\section*{How much hotter is a uniformly heated laser stripe than an isothermal one?}

\textbf{Question.} I am estimating the temperature rise of a ridge-laser bar with a GaAs substrate. The bar is a periodic row of identical parallel stripes. Each stripe has width $w=4\ \mu\mathrm{m}$ and length $L=1\ \mathrm{mm}$, the pitch is $p=200\ \mu\mathrm{m}$, and each stripe sends $P=0.5\ \mathrm{W}$ of heat into the substrate. For the substrate I use a model solid with an assumed isotropic, temperature-independent conductivity $k=50\ \mathrm{W/(m\,K)}$. It is infinitely deep, no heat leaves through the top surface between the stripes, and nothing varies along the stripe.

My formula for the constriction resistance treats the stripe as isothermal, but my heat source delivers a uniform flux over the stripe width. By how much does the mean stripe temperature change? Do I need a new correction if I widen the stripe to $8\ \mu\mathrm{m}$, or keep the first width and stretch the pitch to $400\ \mu\mathrm{m}$?

\bigskip
\textbf{Answer.} With uniform flux the mean temperature of your stripe is higher by $0.362\ \mathrm{K}$. For a stripe much narrower than the pitch, the difference in mean resistance times length is
\begin{equation}
\Delta(RL)=\frac{3/2-2\ln 2}{\pi k}\approx\frac{0.036}{k},
\end{equation}
which contains neither the width nor the pitch. The same correction therefore serves all three of your designs, up to a small term found below.

\subsection*{1. Temperature produced by any flux profile}

Let $x$ run across the stripe from its centre and $z$ run down into the substrate. By symmetry no heat crosses the planes $x=\pm p/2$, so each stripe feeds its own channel of width $p$. Write $g=P/L$ for the heat per unit length, and $q(x)$ for the flux entering the substrate, even in $x$ and zero outside the stripe. Far down, the flux is uniform and equals $g/p$. Split the temperature accordingly:
\begin{equation}
T(x,z)=T_0-\frac{g\,z}{pk}+\theta(x,z),\qquad \theta\to0\ \text{ as } z\to\infty .
\end{equation}
Here $T_0$ is the deep linear profile extrapolated to the surface. It is the same reference for both heating conditions, so the comparison concerns $\theta$ alone. The constriction resistance times length is $RL=\bar\theta/g$, where the bar denotes the mean over the stripe width at $z=0$.

Laplace's equation and the insulated side planes give
\begin{equation}
\theta=\sum_{n=1}^{\infty}A_n\cos\frac{2\pi n x}{p}\;e^{-2\pi n z/p}.
\end{equation}
Matching $-k\,\partial\theta/\partial z$ at $z=0$ to the cosine coefficients of $q$ gives
\begin{equation}
A_n=\frac{1}{\pi k n}\int_{-w/2}^{w/2}q(x')\cos\frac{2\pi n x'}{p}\,dx'.
\end{equation}
Now set $u=\pi x/p$ and $u'=\pi x'/p$. The series $\sum_{n\ge1}\cos(n\gamma)/n=-\ln|2\sin(\gamma/2)|$, valid when $\gamma$ is not a multiple of $2\pi$, sums the products of cosines:
\begin{equation}
\sum_{n=1}^{\infty}\frac{\cos 2nu\,\cos 2nu'}{n}
=-\frac12\ln\bigl|4\sin(u-u')\sin(u+u')\bigr| .
\end{equation}
The surface temperature is therefore
\begin{equation}
\theta(x,0)=-\frac{1}{2\pi k}\int_{-w/2}^{w/2} q(x')\,
\ln\bigl|4\sin(u-u')\sin(u+u')\bigr|\,dx' .
\end{equation}
Both heating conditions can be treated with this one formula. The stripe edges lie at $u=\pm h$, with
\begin{equation}
h=\frac{\pi w}{2p}.
\end{equation}

\subsection*{2. The isothermal stripe}

Try the flux
\begin{equation}
q_{\rm iso}(x)=\frac{g}{p}\,\frac{\cos u}{\sqrt{\sin^2h-\sin^2u}} .
\end{equation}
Substitute $\sin u'=\sin h\,\sin\varphi'$, with $\varphi'$ between $-\pi/2$ and $\pi/2$. Then $q_{\rm iso}\,dx'=(g/\pi)\,d\varphi'$, which integrates to $g$, so the stripe carries the required heat. Write $\sin u=\sin h\,\sin\varphi$ as well. Since $\sin(u-u')\sin(u+u')=\sin^2u-\sin^2u'$, the logarithm becomes
\begin{equation}
\ln\bigl|4\sin(u-u')\sin(u+u')\bigr|
=2\ln\sin h+\ln\bigl|4\sin(\varphi-\varphi')\sin(\varphi+\varphi')\bigr| .
\end{equation}
By the cosine sum of section 1, the last term equals $-2\sum_m\cos(2m\varphi)\cos(2m\varphi')/m$. Every term of that sum integrates to zero over $\varphi'$. What remains does not depend on $\varphi$:
\begin{equation}
\theta_{\rm iso}=\frac{g}{\pi k}\ln\frac{1}{\sin h}.
\end{equation}
The trial flux thus produces a uniform stripe temperature. No other solution does so with the same heat $g$. The difference $\delta$ of two such solutions would be constant on the stripe and carry no net heat, so $k\int|\nabla\delta|^2\,dx\,dz=0$. Since $\delta$ vanishes at depth, it is zero everywhere.

\subsection*{3. The uniformly heated stripe}

Now $q=g/w$, so $q\,dx'=g\,du'/(2h)$. Replacing $u'$ by $-u'$ shows that the two sine factors contribute equally to the integral. Hence
\begin{equation}
\theta_{\rm uni}(x)=-\frac{g}{\pi k}\left[\ln2+\frac{1}{2h}\int_{-h}^{h}\ln|\sin(u-u')|\,du'\right].
\end{equation}
For a narrow stripe, $h\ll1$, use
\begin{equation}
\ln|\sin v|=\ln|v|-\frac{v^2}{6}+O(v^4).
\end{equation}
With $y=u/h=2x/w$, the leading logarithm integrates to
\begin{equation}
\frac{1}{2h}\int_{-h}^{h}\ln|u-u'|\,du'
=\ln h-1+\frac{(1+y)\ln(1+y)+(1-y)\ln(1-y)}{2}.
\end{equation}
Averaged over $-1<y<1$, the last fraction gives $\ln2-1/2$. The mean logarithm is therefore $\ln(2h)-3/2$. The mean of $(u-u')^2$ is $2h^2/3$, because $u$ and $u'$ each have mean square $h^2/3$ and their product averages to zero. Together these give
\begin{equation}
\bar\theta_{\rm uni}=\frac{g}{\pi k}\left[\frac32-\ln(4h)+\frac{h^2}{9}+O(h^4)\right].
\end{equation}

\subsection*{4. The difference}

Expand the isothermal result to the same order:
\begin{equation}
\theta_{\rm iso}=\frac{g}{\pi k}\left[-\ln h+\frac{h^2}{6}+O(h^4)\right].
\end{equation}
On subtraction, $\ln h$ cancels, and with it the leading dependence on width and pitch:
\begin{equation}
\bar\theta_{\rm uni}-\theta_{\rm iso}
=\frac{g}{\pi k}\left[\frac32-2\ln2-\frac{h^2}{18}+O(h^4)\right].
\end{equation}
Division by $g$ and the limit $h\to0$ give the formula at the top.

\subsection*{5. Your numbers}

The heat per unit length and the temperature scale are
\begin{equation}
g=\frac{0.5\ \mathrm{W}}{1\ \mathrm{mm}}=500\ \mathrm{W/m},
\qquad
\frac{g}{\pi k}=3.18\ \mathrm{K}.
\end{equation}
In the narrow-stripe limit the extra resistance times length is
\begin{equation}
\Delta(RL)=\frac{0.1137}{\pi\times 50\ \mathrm{W/(m\,K)}}
=0.724\ \mathrm{mm\,K/W}.
\end{equation}
Dividing by $L=1\ \mathrm{mm}$ gives $0.724\ \mathrm{K/W}$, and multiplying by $P=0.5\ \mathrm{W}$ gives $0.362\ \mathrm{K}$.

The table lists the constriction rises for your three designs, with the $h^2/18$ term kept in the difference. The mean for uniform flux is the isothermal value plus this difference.

\begin{center}
\begin{tabular}{ccccc}
\hline
$w$ ($\mu$m) & $p$ ($\mu$m) & $\theta_{\rm iso}$ (K) & $\bar\theta_{\rm uni}$ (K) & difference (K)\\
\hline
4 & 200 & 11.02 & 11.38 & 0.3618\\
8 & 200 & 8.81 & 9.17 & 0.3612\\
4 & 400 & 13.22 & 13.58 & 0.3619\\
\hline
\end{tabular}
\end{center}

Widening the stripe lowers the isothermal rise by $2.20\ \mathrm{K}$, but it changes the correction by $0.524\ \mathrm{mK}$. You can keep your isothermal formula and add the constant $(3/2-2\ln2)/(\pi k)$ to its resistance times length. As a fraction of the isothermal constriction rise, the correction is $3.28\,\%$ in the first design and $4.10\,\%$ in the second. The constant is thus an absolute addition, not a fixed percentage.

Both curves start on the same plateau at $0.362\ \mathrm{K}$ and fall away from it only when the stripe fills an appreciable part of its pitch. They show the full difference $\bar\theta_{\rm uni}-\theta_{\rm iso}$, without the narrow-stripe expansion, against the width $w$ for pitches of $200$ and $400\ \mu\mathrm{m}$, with $g=500\ \mathrm{W/m}$ and $k=50\ \mathrm{W/(m\,K)}$ held fixed. The two marked widths, those of your designs, lie on the plateau.

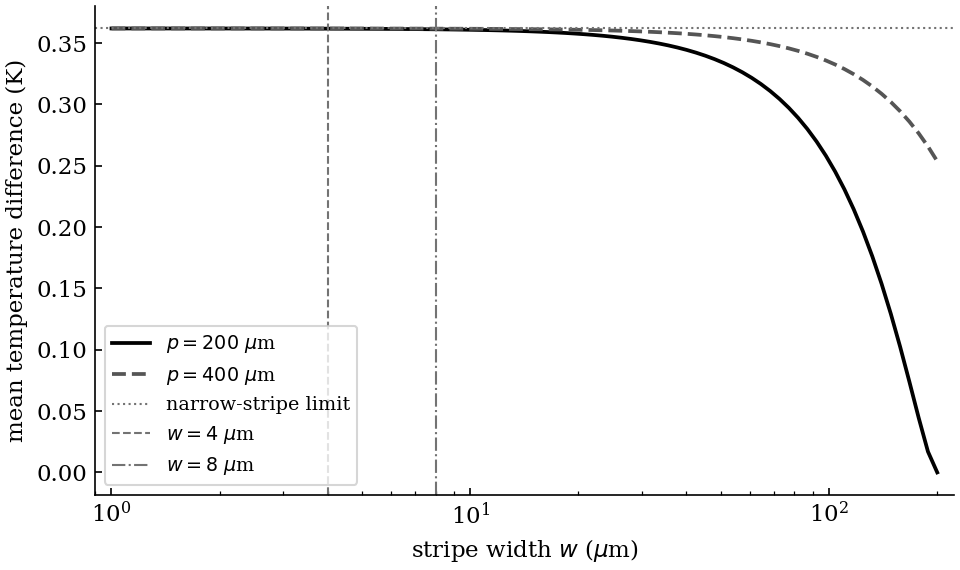

These temperatures belong to the model substrate with the assumed $k$. At fixed $g$ they scale as $1/k$. They are constriction rises above $T_0$; the rise of $T_0$ above a heat sink has to be added separately.

\subsection*{6. Where the extra temperature sits}

The mean conceals a change of sign across the stripe. At leading order in $h$, section 3 gives the local difference
\begin{equation}
\theta_{\rm uni}(x)-\theta_{\rm iso}
=\frac{g}{\pi k}\left[1-\ln2-\frac{(1+y)\ln(1+y)+(1-y)\ln(1-y)}{2}\right].
\end{equation}
At the centre, $y=0$, the bracket is $1-\ln2$, and the uniformly heated stripe is hotter by $0.977\ \mathrm{K}$. At the edges, $y\to\pm1$, the bracket is $1-2\ln2$, and the stripe is cooler by $1.23\ \mathrm{K}$.

The flux profiles account for this. At the centre, the isothermal flux is $g/(p\sin h)$, which for $h\to0$ is $2/\pi$ times the uniform value $g/w$. At the edges it diverges. Replacing it by a uniform flux moves heat from the edges to the centre. If the peak temperature matters to you, use the centre value instead of the mean.

\subsection*{7. A check by direct summation}

The cosine series of section 1 also gives the uniform-flux resistance without any logarithmic kernel. For $q=g/w$, the integral for $A_n$ and the average over the stripe each supply a factor $\sin(2nh)/(2nh)$, so
\begin{equation}
\frac{\pi k\,\bar\theta_{\rm uni}}{g}=\sum_{n=1}^{\infty}\frac1n\left[\frac{\sin(2nh)}{2nh}\right]^2 .
\end{equation}
For a test ratio $w/p=0.11$, the first 400 terms add up to $1.873$. The closed form $3/2-\ln(4h)+h^2/9$ gives $1.873$.